Question

How do the Λ-doubling constants p and q follow from L uncoupling?

I am trying to understand the Λ doubling of OH X ²Π in a model where the one perturbing state is A ²Σ⁺. I know that the rotational Hamiltonian contains the term −B(J₊L₋ + J₋L₊), but I keep losing track of factors of 2, of signs, and of which parity component moves. How does one get the pure-precession formulas for p and q, and when is the splitting proportional to J(J+1)? Is there also a derivation that avoids the reversed commutation rules of the rotating frame?

Answer

THE MODEL AND THE RESULT

Angular momenta are in units of ħ. R is the rotational angular momentum of the nuclei, L the electronic orbital angular momentum and S the spin, with N = R + L and J = N + S. The unit vector n points along the bond, so R·n = 0, and Λ is the eigenvalue of L·n. Both derivations start from

H = H_el + B R² + A L·S.   (1)

The premises are these.

(i) The bond is rigid, so one positive rotational constant B serves for both electronic states.

(ii) Pure precession holds. One particle, an electron or a vacancy in an otherwise full shell, has a definite l ≥ 1 and the same radial function in both states. Then L² has the value λ = l(l+1), and the spin–orbit constant A is a single number of either sign.

(iii) H_el has the value E_Σ for Λ = 0, which is a Σ⁺ state, and E_Π for Λ = ±1. States with |Λ| ≥ 2, of which l = 1 has none, are left out.

(iv) The gap ΔE = E_Π − E_Σ is much larger in magnitude than |A|√λ and B(J+1)√λ.

To first order in 1/ΔE the doubling is governed by two constants,

q = 2B² l(l+1)/(E_Π − E_Σ),
p = 2AB l(l+1)/(E_Π − E_Σ).   (2)

Their signs are defined as follows. For |A| ≪ B a Π level has a definite N. Let δ be the energy of its component of parity (−1)^N minus the energy of its component of opposite parity. Then

δ = q N(N+1) − p⟨N·S⟩,   (3)

where ⟨N·S⟩ = ½[J(J+1) − N(N+1) − ¾] equals N/2 for J = N + ½ and −(N+1)/2 for J = N − ½.

Without spin, J = N, one component stays put, and the other moves by qJ(J+1). For a ²Π state with arbitrary A/B the splitting is given by equation (10) below.

DERIVATION 1: PERTURBATION THEORY IN THE ROTATING FRAME

Step 1. The operators.

Take molecule-fixed axes with z along n. J acts on the rotational wave function, while L and S act on orbital and spin functions referred to these axes. The components of J then commute with those of L and S and obey the reversed rule [Jx, Jy] = −iJz. Write m for the eigenvalue of Sz and Ω for that of Jz. Since Rz = 0, we have Ω = Λ + m.

Insert R = J − L − S into Rx² + Ry², and define J± = Jx ± iJy and likewise L± and S±. Using 2(JxLx + JyLy) = J₊L₋ + J₋L₊ and its analogues gives

H = H_el + B(J² − Jz² + L² − Lz² + S² − Sz²) + A LzSz
  − B(J₊L₋ + J₋L₊)
  − B(J₊S₋ + J₋S₊)
  + (B + A/2)(L₊S₋ + L₋S₊).   (4)

The second line is the L uncoupling. Choose phases that make all ladder elements positive:

⟨Λ±1|L±|Λ⟩ = √[λ − Λ(Λ±1)],
⟨Ω∓1|J±|Ω⟩ = √[J(J+1) − Ω(Ω∓1)],
⟨±½|S±|∓½⟩ = 1.   (5)

Because of the reversed rule, J₊ lowers Ω. Every term of (4) therefore preserves the relation Ω = Λ + m. Between Λ = 0 and Λ = ±1 the element of L± is √λ.

Inversion reverses Λ, m and Ω and commutes with H. The matrix of H built from (5) is unchanged by that reversal, so on the states of one J inversion acts as the reversal times a common sign. The sign is fixed by the parity (−1)^N of a Σ⁺ level.

Step 2. The case without spin.

Here Ω = Λ, and the L uncoupling is the one term that connects Π with Σ. By (5),

⟨Λ = 0|H|Λ = ±1⟩ = −B√λ √[J(J+1)].

The two elements are equal. In the combination (|1⟩ − |−1⟩)/√2 they cancel, so this component is not shifted. In (|1⟩ + |−1⟩)/√2, which has the parity (−1)^J of the Σ⁺ level, they add to −B√[2λJ(J+1)]. Its second-order shift is the square of this element divided by E_Π − E_Σ:

2B²λ J(J+1)/ΔE = q J(J+1).

The factor 2 in q is thus the square of the √2 gained by adding the amplitudes from Λ = +1 and Λ = −1.

Step 3. The matrix with spin ½.

Put x = J + ½ and y = √(x² − 1). The element of J± between Ω = ½ and Ω = −½ is then x, and that between Ω = 3/2 and Ω = ½ is y. From the states |Λ, m⟩ form the parity combinations

state 1, ²Π with |Ω| = 3/2:  (|1, ½⟩ ± |−1, −½⟩)/√2,
state 2, ²Π with |Ω| = ½:  (|1, −½⟩ ± |−1, ½⟩)/√2,
state 3, ²Σ⁺:  (|0, ½⟩ ± |0, −½⟩)/√2.

Measure energies from E_Π + B(λ − 1). For each choice of sign, (4) and (5) give a real symmetric 3 × 3 matrix:

H₁₁ = B(x² − 2) + A/2,
H₂₂ = Bx² − A/2,
H₁₂ = −By,
H₃₃ = −ΔE + B + Bx(x ∓ 1),
H₁₃ = −B√λ y,
H₂₃ = √λ [A/2 + B(1 ∓ x)].   (6)

H₂₃ collects two paths. The last line of (4) takes |1, −½⟩ to |0, ½⟩ with amplitude (B + A/2)√λ. The L uncoupling takes it to |0, −½⟩ with amplitude −B√λ x. The parity decides whether these add or subtract.

For the upper sign, the term Bx(x − 1) in H₃₃ is BN(N+1) with N = J − ½. The upper sign therefore has parity (−1)^(J−½), and these levels are labelled e. The lower sign has the opposite parity and is labelled f.

Step 4. Elimination of the Σ state.

By premise (iv), second-order quasi-degenerate perturbation theory applies. It adds to the Π block the matrix W with elements Wᵢⱼ = Hᵢ₃H₃ⱼ/ΔE. Multiplying out, with q = 2B²λ/ΔE and p = 2ABλ/ΔE,

W₁₁ = ½ q y²,
W₂₂ = λA²/(4ΔE) + ½ p(1 ∓ x) + ½ q(1 ∓ x)²,
W₁₂ = −¼ p y − ½ q y(1 ∓ x).   (7)

So q comes from the rotational coupling taken twice, and p from its cross term with the spin–orbit coupling. The term in A² is the same for both parities. The differences, e minus f, are

W₁₁(e) − W₁₁(f) = 0,
W₂₂(e) − W₂₂(f) = −(p + 2q)x,
W₁₂(e) − W₁₂(f) = q x y.   (8)

At J = ½ state 1 does not exist, and E_e − E_f = −(p + 2q). There the e level is shifted by λA²/(4ΔE) and the f level by that amount plus p + 2q. With spin–orbit coupling, then, both parity components can move.

Step 5. The splitting for J ≥ 3/2.

Put a = A/B and Z = √[4y² + (a − 2)²]. The Π block of (6) has the eigenvalues B(x² − 1) − ηBZ/2, where η = +1 labels the lower branch and η = −1 the upper one. Its normalised eigenvectors (c₁, c₂) satisfy

c₂² = ½[1 + η(a − 2)/Z],  c₁c₂ = ηy/Z.   (9)

If the elements of W are small compared with the branch separation BZ, the splitting is the expectation value of (8), namely −(p + 2q)x c₂² + 2qxy c₁c₂. That is,

E_e − E_f = −x(p/2 + q)[1 + η(a − 2)/Z] + 2ηq x y²/Z.   (10)

Since p = aq and 4y² = Z² − (a − 2)², this factorises:

E_e − E_f = q x [Z + η(a − 2)](ηZ − 2a)/(2Z).   (11)

Step 6. Weak spin–orbit coupling.

To first order in a,

1/Z = 1/(2x) + a/(4x³),  (a − 2)/Z = −1/x + a y²/(2x³).

In (10) the two corrections proportional to aq that come from these expansions cancel, leaving

E_e − E_f = (x − η)(ηqx − p/2).

In the lower branch N = J − ½ = x − 1, and the e level has parity (−1)^N. Hence δ = E_e − E_f = qN(N+1) − pN/2.

In the upper branch N = J + ½ = x, and the f level has parity (−1)^N. Hence δ = E_f − E_e = qN(N+1) + p(N+1)/2.

These are the two cases of (3), with the constants (2).

DERIVATION 2: WAVE FUNCTIONS IN THE LABORATORY FRAME

Step 1. The Σ state.

Leave out the spin at first. Let r̂ be the direction of the active particle in the laboratory. The common radial function drops out, so a state is a function of the two unit vectors n and r̂, of spherical-harmonic degree l in r̂. Let ∇ be the gradient on the unit sphere of n, taken at fixed r̂. Then R² = −∇².

Let γ and φ be the polar and azimuthal angles of r̂ about n. The normalised orbital with Λ = 0 is

u = √[(2l+1)/(4π)] Pₗ(cos γ),  cos γ = n·r̂,

with Pₗ the Legendre polynomial. This expression is symmetric in n and r̂, so it is also a spherical harmonic of degree l in n, and −∇²u = λu.

Let Y(n) be a normalised spherical harmonic of degree N ≥ 1, and abbreviate K = N(N+1). Because u is invariant under a joint rotation of n and r̂, the product

ψ_Σ = u Y   (12)

has total angular momentum N. Inversion reverses both n and r̂ and leaves u unchanged, so ψ_Σ has parity (−1)^N.

Step 2. The two Π states.

Differentiating u gives

∇u = √[(2l+1)/(4π)] Pₗ′(cos γ)(r̂ − n cos γ).

This vector is perpendicular to n. Its two components are proportional to Pₗ′ sin γ cos φ and Pₗ′ sin γ sin φ, which are the two real orbitals with |Λ| = 1. They are orthogonal to each other.

Integrating Legendre's equation by parts gives ∫(1 − t²)Pₗ′(t)² dt = λ∫Pₗ(t)² dt over −1 ≤ t ≤ 1. Both cos²φ and sin²φ average to ½. For any vector v perpendicular to n and independent of r̂, it follows that

∫ |∇u·v|² dr̂ = ½ λ |v|².   (13)

Every Π state has the form ∇u·v(n) with v a tangent field on the sphere. The tangent fields that rotate like Y are the two vector spherical harmonics ∇Y and n × ∇Y. The squared modulus of each integrates to K over the sphere. By (13), the normalised Π states are

ψ₁ = √[2/(λK)] ∇u·∇Y,
ψ₂ = √[2/(λK)] ∇u·(n × ∇Y).   (14)

Under inversion each gradient changes sign, and the extra factor n in ψ₂ supplies one more sign. So ψ₁ has parity (−1)^N and ψ₂ has the opposite parity.

Step 3. The action of the nuclear kinetic energy.

The product rule reads ∇²(uY) = Y∇²u + u∇²Y + 2∇u·∇Y. Its last term is a multiple of ψ₁, so

R²ψ_Σ = (K + λ)ψ_Σ − √(2λK) ψ₁.   (15)

The cross term of the Laplacian is the L uncoupling seen from the laboratory. It connects ψ_Σ with ψ₁, and ψ₂ does not appear.

For the diagonal elements, use R = N − L to write R² = K + λ − 2(N·L). Split L into n(L·n) and a part perpendicular to n. The perpendicular part changes Λ by one unit, while N commutes with the scalar L·n, so this part has no expectation value in a Σ or Π state. The parallel part contributes (N·n)(L·n) = Λ², because R·n = 0. Therefore

⟨R²⟩ = K + λ − 2Λ².   (16)

For Λ = 0 this reproduces the first term of (15). For both ψ₁ and ψ₂ it gives K + λ − 2.

Step 4. The secular equation.

No other state of the model shares the angular momentum and parity of ψ₂. It is thus an eigenstate, with energy

E₂ = E_Π + B(K + λ − 2).

The states ψ₁ and ψ_Σ form a 2 × 2 problem. Its diagonal elements are E₂ and E₂ − d, with d = ΔE − 2B, and its off-diagonal element is −B√(2λK). Writing the eigenvalue as E₂ + δ₀, the secular equation is

δ₀(δ₀ + d) = 2λB²K.   (17)

The root that belongs to the Π state is the one that vanishes with the coupling:

δ₀ = (d/2)[√(1 + 8λB²K/d²) − 1].   (18)

Expanding in powers of B at fixed ΔE,

δ₀ = (2λB²K/ΔE)(1 + 2B/ΔE + …).

The leading term is qN(N+1) with q = 2B²l(l+1)/ΔE, and the whole of it is carried by the component of parity (−1)^N.

Step 5. The spin, by the Hellmann–Feynman theorem.

Now couple S to N to form J, and treat A L·S to first order. This term conserves J and parity but can change N by one. Neighbouring rotational levels are separated by 2BN or more, so first order applies for |A| ≪ B.

Within a multiplet of given N, the projection theorem replaces the vector L by N⟨L·N⟩/K. The spin–orbit energy is then

E_so = A ⟨L·N⟩⟨N·S⟩/K.   (19)

From step 3, ⟨L·N⟩ = ½(K + λ − ⟨R²⟩). The spinless Hamiltonian depends on B through the term BR², so the Hellmann–Feynman theorem gives ⟨R²⟩ = ∂E/∂B in each eigenstate, with E_Π and E_Σ held fixed. Applied to the energies E₂ and E₂ + δ₀, it yields

⟨L·N⟩ = 1 for the unshifted component,
⟨L·N⟩ = 1 − ½ ∂δ₀/∂B for the shifted one.

Insert these in (19) and subtract:

δ = δ₀ − ½ (A/K)(∂δ₀/∂B) ⟨N·S⟩.   (20)

To leading order δ₀ = qK is proportional to B², so ∂δ₀/∂B = 2qK/B and

δ = qN(N+1) − (Aq/B)⟨N·S⟩.

This is (3) with p = Aq/B = 2AB l(l+1)/ΔE, which completes the second derivation of (2).

WHAT EACH ROUTE ASSUMES

Both routes use the Hamiltonian (1) with premises (i) to (iv). Their agreement checks the factors and signs within that model. It does not test whether a given molecule has a definite l.

Route 1 assumes the rotating-frame algebra with the phases (5), and it takes the parity of a Σ⁺ level as known. It uses the large gap as soon as the Σ state is eliminated. Equation (10) needs, in addition, W small compared with BZ. The ratio A/B is otherwise free.

In route 1, pure precession enters the Π–Σ coupling through the products B√λ and A√λ in H₁₃ and H₂₃. Replace them by two independent real constants b and α. The same multiplication gives (8) and (10) again, now with

q = 2b²/ΔE,  p = 2αb/ΔE,

and with a and Z formed from the constants of the Π state. The form of (10) therefore survives without a definite l. What premises (i) and (ii) add is the factor l(l+1) and the ratio p/q = A/B, and with that ratio the factorised form (11).

Route 1 also shows what the omission of states with |Λ| ≥ 2 does at this order. Each term of (4) changes Λ by at most one unit, so a second-order path from Λ = +1 to Λ = −1 has to pass through Λ = 0. Distant states with |Λ| = 2 would add the same matrix to the e and f blocks and leave (8) unchanged.

Route 2 needs neither reversed commutators nor a phase convention. The parities are read from the functions (12) and (14), and the coupling enters (17) as a square. It uses the definite l from the start, both in −∇²u = λu and in identifying the components of ∇u with the Π orbitals.

Route 2 does not expand in B/ΔE until after (18), so (18) and (20) contain all orders of that ratio within the model. In exchange it is of first order in A and requires |A| ≪ B. It determines p and q but does not give the J dependence (10) for larger |A|/B. The constants it finds still hold there, because W in (7) is a quadratic form in A and B whose coefficients do not depend on their ratio.

NUMBERS FOR A MODEL OF THE OH KIND

Take a model hydride with a ²Σ⁺ state above its ²Π state and the assumed parameters l = 1, B = 18 cm⁻¹, A = −140 cm⁻¹ and ΔE = −32000 cm⁻¹. The values below belong to this model and are not data for OH.

Equation (2) gives q = −0.0405 cm⁻¹ and p = 0.315 cm⁻¹. At J = ½ the splitting is E_e − E_f = −(p + 2q) = −0.234 cm⁻¹.

Here a = −7.78, outside the range of (3), so the higher levels require (11). The table lists E_e − E_f in cm⁻¹ from (11). In brackets is the result of diagonalising the e and f matrices (6) numerically.

J       lower branch            upper branch
3/2     -0.0603 (-0.0605)     -0.4077 (-0.4086)
5/2     -0.2193 (-0.2201)     -0.4827 (-0.4837)
7/2     -0.4908 (-0.4922)     -0.4452 (-0.4461)
9/2     -0.8740 (-0.8760)     -0.2960 (-0.2969)
11/2    -1.3630 (-1.3654)     -0.0410 (-0.0421)
13/2    -1.9516 (-1.9541)     0.3136 (0.3122)

The largest difference between formula and diagonalisation in the table is 0.0025 cm⁻¹.

The signs follow from (11). For J ≥ 3/2 the factor Z + η(a − 2) is positive, since Z > |a − 2|. With q and a both negative, the lower branch therefore has e below f throughout. In the upper branch the factor ηZ − 2a vanishes at Z = −2a, that is, at

J + ½ = ½√[a(3a + 4)].

For the model this gives J = 5.63, so the order of the e and f levels in the upper branch reverses between J = 11/2 and J = 13/2.

The splitting E_e − E_f from (11), drawn as curves with J treated as continuous, is compared in the figure with the diagonalisation of (6), drawn as points, for the model with a = −7.78 and q = −0.0405 cm⁻¹. The points follow the curves in both branches. In the lower branch the splitting is negative and grows steadily in magnitude, while in the upper branch it has a minimum near J = 5/2 and then rises through zero at J = 5.63.

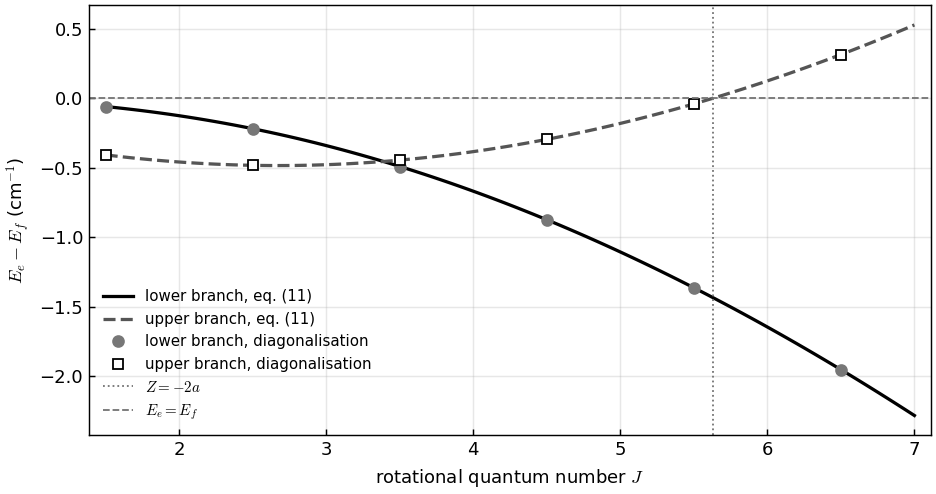

